An Anderson level with repulsion $U$ between its two electrons has a full interaction $U_{\text{eff}}$ that differs from $U$, and a self-energy $\Sigma$ that changes how an electron propagates on the level. Both corrections begin at second order in $U$. How far can the second-order formula be trusted? A small model, in which every order can be summed exactly, gives an answer. The level is particle-hole symmetric, with broadening $\Delta = 10$ mHa from the surrounding metal and temperature $T = 2$ mHa, and only the Matsubara frequencies $\pm\pi T$ and $\pm 3\pi T$ are kept. $U_{\text{eff}}$ is the opposite-spin vertex with all frequencies at $\pi T$. $\Sigma$ is taken at the same frequency, where the inverse propagator is $i(\pi T + \Delta - \text{Im}\,\Sigma)$, so $-\text{Im}\,\Sigma$ is compared with $\Delta$. The title of panel (a) calls this level damping, but it is not a decay rate, which would require $\Sigma$ at real frequencies.

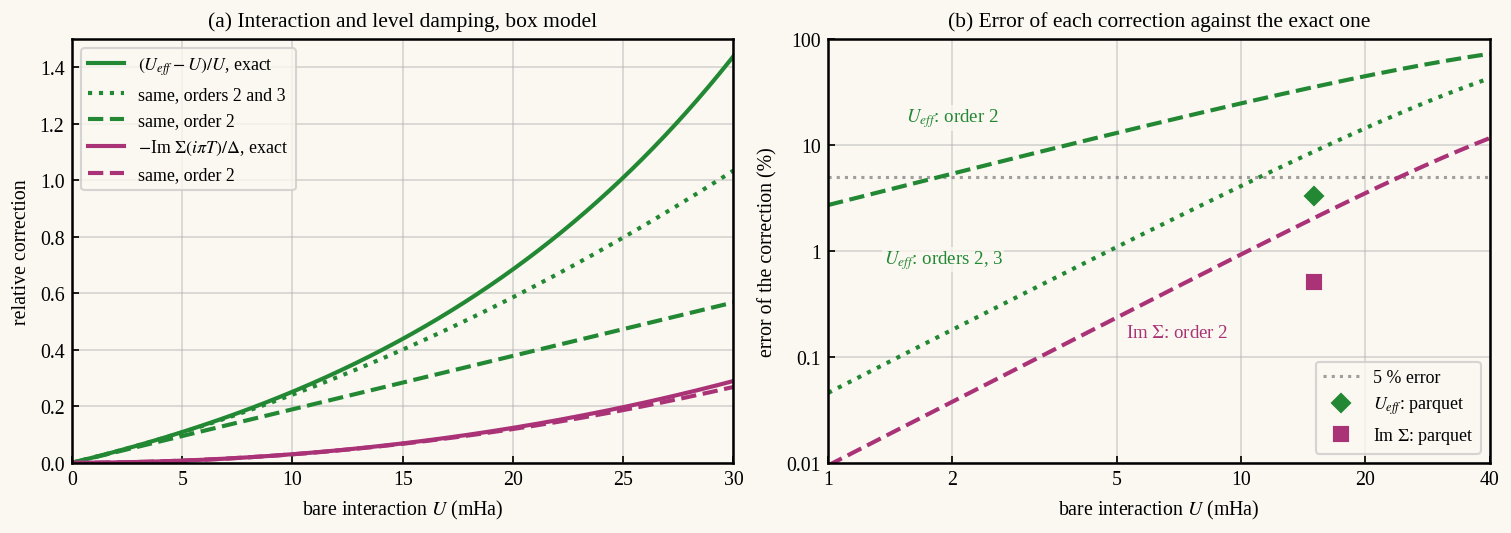

For the self-energy, the second-order formula is a single parabola,

$$-\frac{\text{Im}\,\Sigma(i\pi T)}{\Delta} \approx 2.98\times10^{-4}\left(\frac{U}{\text{mHa}}\right)^2 .$$

In panel (b) its error, the dashed magenta curve, stays below the 5 % line up to $U \approx 24$ mHa. The second-order formula for $U_{\text{eff}}$, dashed green, crosses the same line at a coupling more than ten times smaller.

Is the self-energy formula better only because the correction it describes is smaller? Compare the two at equal size. At $U = 24$ mHa the magenta correction in panel (a) is about 0.18. Find where the solid green curve has that height, then look up the dashed green error at this $U$ in panel (b). It lies well above 5 %, so size alone does not decide.

The slopes show what does. From $U = 1$ to 10 mHa the dashed magenta error climbs by two decades, the dashed green one by only about one. Relative to a second-order term, an omitted third order gives an error proportional to $U$, and an omitted fourth order gives one proportional to $U^2$. The self-energy therefore has no third-order term. Symmetry forbids it: exchanging particles and holes for one spin only turns $U$ into $-U$ and leaves the rest of the model unchanged, so the self-energy of the other spin can contain only even powers. The same exchange also reverses the frequencies of the transformed spin. It thus relates $U_{\text{eff}}$ to a different element of the vertex, and odd and even orders both survive.

Adding the third order by hand should then give $U_{\text{eff}}$ the same steepness, and the dotted green curve in panel (b) has it. At the left edge it lies about five times higher than the magenta curve. With errors growing as $U^2$, its 5 % limit should come at a coupling smaller by $\sqrt5 \approx 2.2$. The crossing of the dotted green curve with the grey line confirms this estimate.

The range also depends on which quantity must be accurate. Panel (b) judges the *correction*. If $U_{\text{eff}}$ itself is wanted, the bare $U$ is already known and dilutes the error. At $U = 10$ mHa, panel (a) gives corrections of about 0.25 (exact) and 0.19 (second order), hence

$$\frac{0.25-0.19}{1+0.25} \approx 0.05 .$$

For a 5 % tolerance on the whole interaction, second order therefore serves up to about 10 mHa, even though it misses roughly a quarter of the correction there.

Beyond such limits one can sum selected diagrams to all orders. The markers at 15 mHa show one such scheme, the parquet approximation: its diamond lies below the 5 % line, where both green curves have already risen above it.

These limits belong to the four-frequency model. At $U = 15$ mHa, extending the second-order sum to 800 frequencies of each sign lowers $-\text{Im}\,\Sigma(i\pi T)$ by about 11 %, more than the tolerance used here. What carries over to the symmetric level with all its frequencies is the symmetry rule: **before trusting a lowest-order formula, find out whether the next order is allowed.** If it is forbidden, the relative error starts as $U^2$ instead of $U$; the size of the first surviving term then sets the range.